# Desorption loss between parallel steps

Atoms land uniformly on a terrace between two parallel, perfectly absorbing steps a distance $w$ apart. They diffuse with constant $D$ and desorb after a mean time $\tau$, so the relevant length is $\lambda=\sqrt{D\tau}$. If the steady adatom density is taken from the problem without desorption, the lost fraction is $w^2/12\lambda^2$. Figure 1 compares this estimate with the exact steady-state solution.

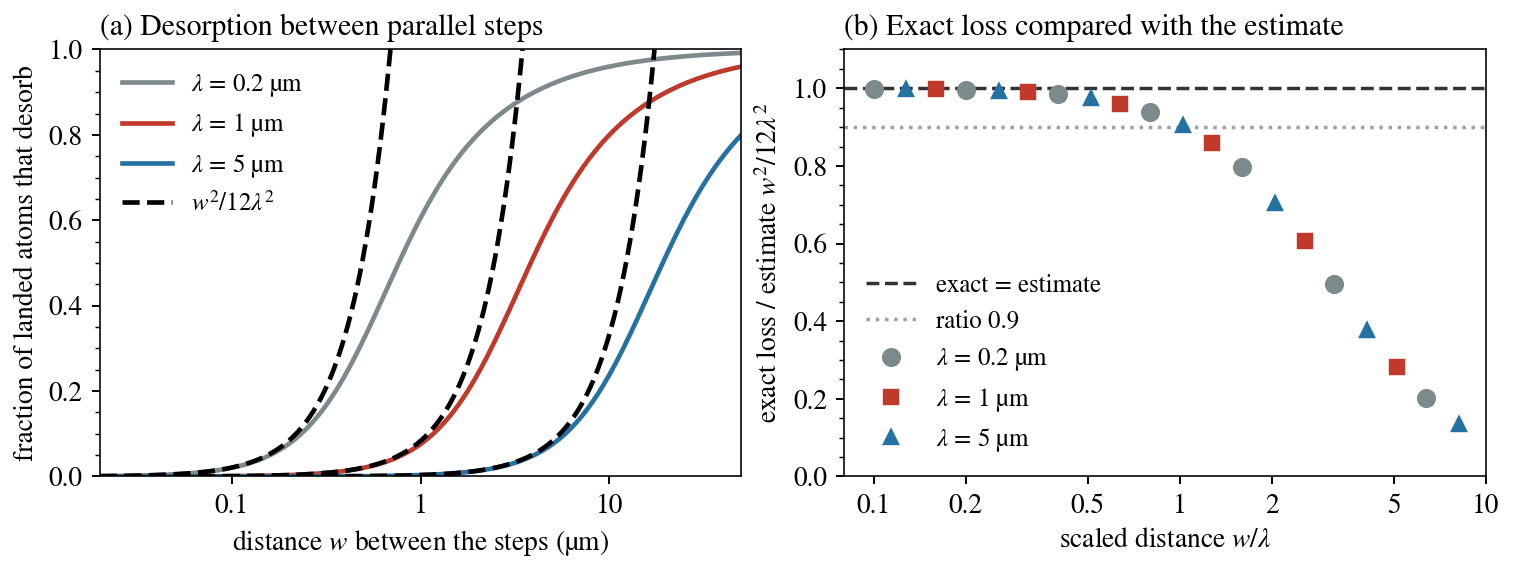

The three families in (a) merge into one sequence in (b), so a single limit on $w/\lambda$ serves them all. Follow the markers down to the dotted line: up to that crossing, close to $w=\lambda$, the exact loss is within 10 % of the estimate. The initial departure from the dashed line is $(w/\lambda)^2/10$, so agreement within 1 % requires $w\lesssim0.3\lambda$.

The estimate errs on the high side because desorption thins the very population that it draws on. Its own output therefore shows when to stop using it: at $w=\lambda$ it predicts a loss of $1/12$, or about 8 %. At $w=2\lambda$ it predicts $1/3$; multiplied by the height of the nearby blue triangle in (b), this becomes just under a quarter.